# Why should the GaN growth rate fall as $x^{-1/3}$ behind the leading edge of the susceptor?

I am modelling GaN growth in a wide channel of height $h$ = 6 mm. The gas has a uniform temperature $T$ = 1300 K and flows in a steady, developed laminar profile with mean speed $v$ = 5 m/s. It carries a dilute precursor with one Ga atom per molecule, at an inlet partial pressure $p_0$ = 5 Pa. The susceptor forms the floor from $x=0$ to $x=L$ = 40 mm.

In my model ammonia is in excess, and every precursor molecule that reaches the susceptor is converted to GaN. The other walls are inert, and there is no gas-phase reaction. I assume a diffusivity $D$ = 2 cm²/s and a molar volume of the solid $V_m$ = 14 cm³/mol.

I expected an exponential decay along the flow. What is the growth rate at $x$ = 5, 10, 20 and 40 mm, what fraction of the precursor is used, and where does the exponential come in?

## Answer

Near the leading edge the precursor is depleted in a layer whose thickness grows as $x^{1/3}$, and the flux is inversely proportional to that thickness.

**Transport equation**

Let $y$ be the height above the floor and $c$ the molar concentration of precursor, with inlet value $c_0$. The velocity is

$$u=\gamma y\left(1-\frac yh\right),\qquad \gamma=\frac{6v}{h},$$

where $\gamma$ is the wall shear rate. Taking diffusion along the flow to be small compared with diffusion across it, we have

$$u\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2c}{\partial y^2},\tag{1}$$

with $c=c_0$ at $x=0$, $c=0$ on the susceptor and $\partial c/\partial y=0$ at the ceiling.

**Similarity solution**

Suppose the depleted layer is thin compared with $h$. Then $u\approx\gamma y$ within it, and the ceiling condition is replaced by $c\to c_0$ for large $y$. Set

$$c=c_0f(\eta),\qquad \eta=\frac y\delta,\qquad \delta=\left(\frac{9Dx}{\gamma}\right)^{1/3}.$$

Since $\partial\eta/\partial x=-\eta/(3x)$ and $\gamma\delta^3/(3Dx)=3$, equation (1) becomes

$$f''+3\eta^2f'=0.$$

Hence $f'\propto e^{-\eta^3}$. The conditions $f(0)=0$ and $f(\infty)=1$, together with $\int_0^\infty e^{-t^3}dt=\Gamma(4/3)$, give

$$f(\eta)=\frac1{\Gamma(4/3)}\int_0^\eta e^{-t^3}\,dt.$$

The flux, counted positive into the susceptor, is $J=D\,\partial c/\partial y$ at $y=0$:

$$\boxed{J=\frac{Dc_0}{\Gamma(4/3)\,\delta}=C\,c_0D^{2/3}\left(\frac{6v}{hx}\right)^{1/3}}\tag{2}$$

Here $C=1/[9^{1/3}\,\Gamma(4/3)]$ = 0.538. The growth rate $G=V_mJ$ therefore falls as $x^{-1/3}$, halving when $x$ increases eightfold.

**Numbers**

For an ideal gas $c_0=p_0/(RT)$ = 4.63 × 10⁻⁴ mol/m³, and the shear rate is $\gamma$ = 5000 s⁻¹. At $x$ = 5 mm:

- $\delta^3$ = 9 × (2 cm²/s)(5 mm)/(5000 s⁻¹) = 1.80 mm³, so $\delta$ = 1.22 mm.
- $J$ = (2 cm²/s)(4.63 × 10⁻⁴ mol/m³)/(0.893 × 1.22 mm) = 8.52 × 10⁻⁵ mol/(m² s).
- $G$ = (14 cm³/mol) × $J$ = 1.19 nm/s.

The model's values at the four positions are:

| $x$ (mm) | $\delta$ (mm) | $\delta/h$ | $G$ (nm/s) |
|---|---|---|---|
| 5 | 1.22 | 0.203 | 1.19 |
| 10 | 1.53 | 0.255 | 0.946 |
| 20 | 1.93 | 0.322 | 0.751 |
| 40 | 2.43 | 0.405 | 0.596 |

Per unit width, the susceptor takes up $\int_0^LJ\,dx=\tfrac32LJ(L)$ out of a supply $c_0vh$. According to (2), the fraction used is thus $3LJ(L)/(2c_0vh)$ = 18.4 %.

**Range of validity**

Dropping diffusion along the flow requires $\delta\ll x$, that is, $x\gg3\sqrt{D/\gamma}$ = 0.60 mm.

Linearising the velocity requires $\varepsilon=\delta/h\ll1$. To find the first correction, keep the full parabola and write $c=c_0F(\eta,\varepsilon)$. Equation (1) then reads

$$\partial_\eta^2F=3\eta(1-\varepsilon\eta)\left(\varepsilon\,\partial_\varepsilon F-\eta\,\partial_\eta F\right).$$

The ceiling lies at $\eta=1/\varepsilon$, where $1-f$ vanishes faster than any power of $\varepsilon$, so it does not enter an expansion $F=f+\varepsilon f_1+\dots$ At first order,

$$f_1''+3\eta^2f_1'-3\eta f_1=3\eta^3f'.$$

Substitution confirms that the solution vanishing at zero and at infinity is

$$f_1=-\tfrac15\left[\eta^2f'+\eta(1-f)\right].$$

Its wall slope is $f_1'(0)=-1/5$, so the flux (2) is lowered by the constant $Dc_0/(5h)$. Each tabulated rate drops by 0.043 nm/s, which is 3.6 % at 5 mm and 7.2 % at 40 mm. The fraction used becomes 17.5 %.

**Where the exponential comes in**

Let the susceptor continue downstream. With $s=y/h$, equation (1) separates into modes $\phi_n(s)\exp[-\lambda_nDx/(vh^2)]$, where

$$\phi_n''+6\lambda_n\,s(1-s)\,\phi_n=0,\qquad \phi_n(0)=\phi_n'(1)=0.$$

The Rayleigh–Ritz method with the basis $s,s^2,\dots,s^7$ gives the two lowest eigenvalues, $\lambda_1$ = 2.43 and $\lambda_2$ = 23.6. Relative to the first mode, the second dies out over the length

$vh^2/[(\lambda_2-\lambda_1)D]$ = 42.5 mm.

At distances large compared with this, the first mode dominates and $G\propto e^{-x/\ell}$, with $\ell=vh^2/(\lambda_1D)$ = 37.0 cm. Your susceptor ends at 40 mm, before that single-exponential regime is reached.

The separation into modes gives the downstream limit of the growth rate, and the plot compares this first mode, its amplitude fixed by the uniform inlet concentration, with the $x^{-1/3}$ law and its corrected form for a continued susceptor at $h$ = 6 mm, $v$ = 5 m/s and $D$ = 2 cm²/s. Up to $x=L$ the first mode alone is nearly flat and lies well below both thin-layer curves. Far downstream, where $\delta$ is no longer small compared with $h$ and (2) fails, the exponential falls away from the power law on the scale $\ell$ = 370 mm.

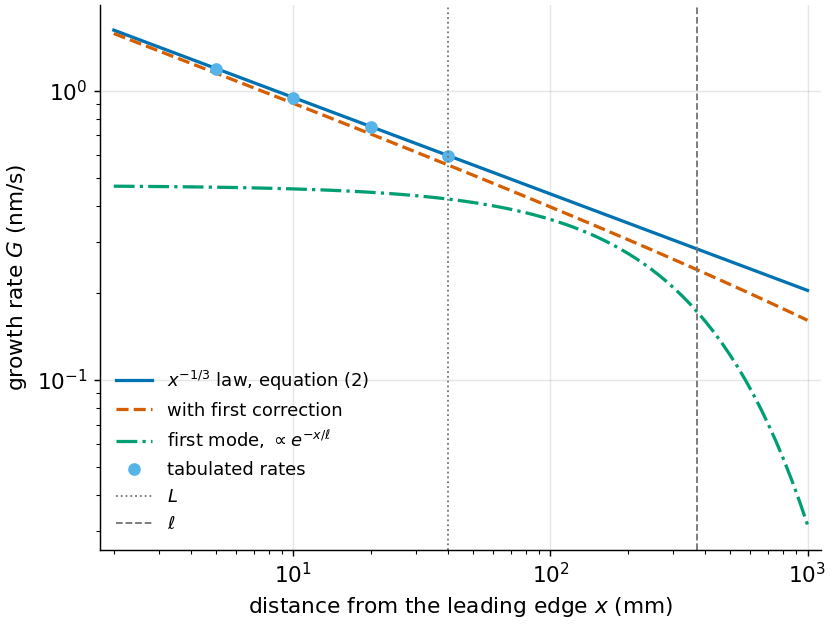

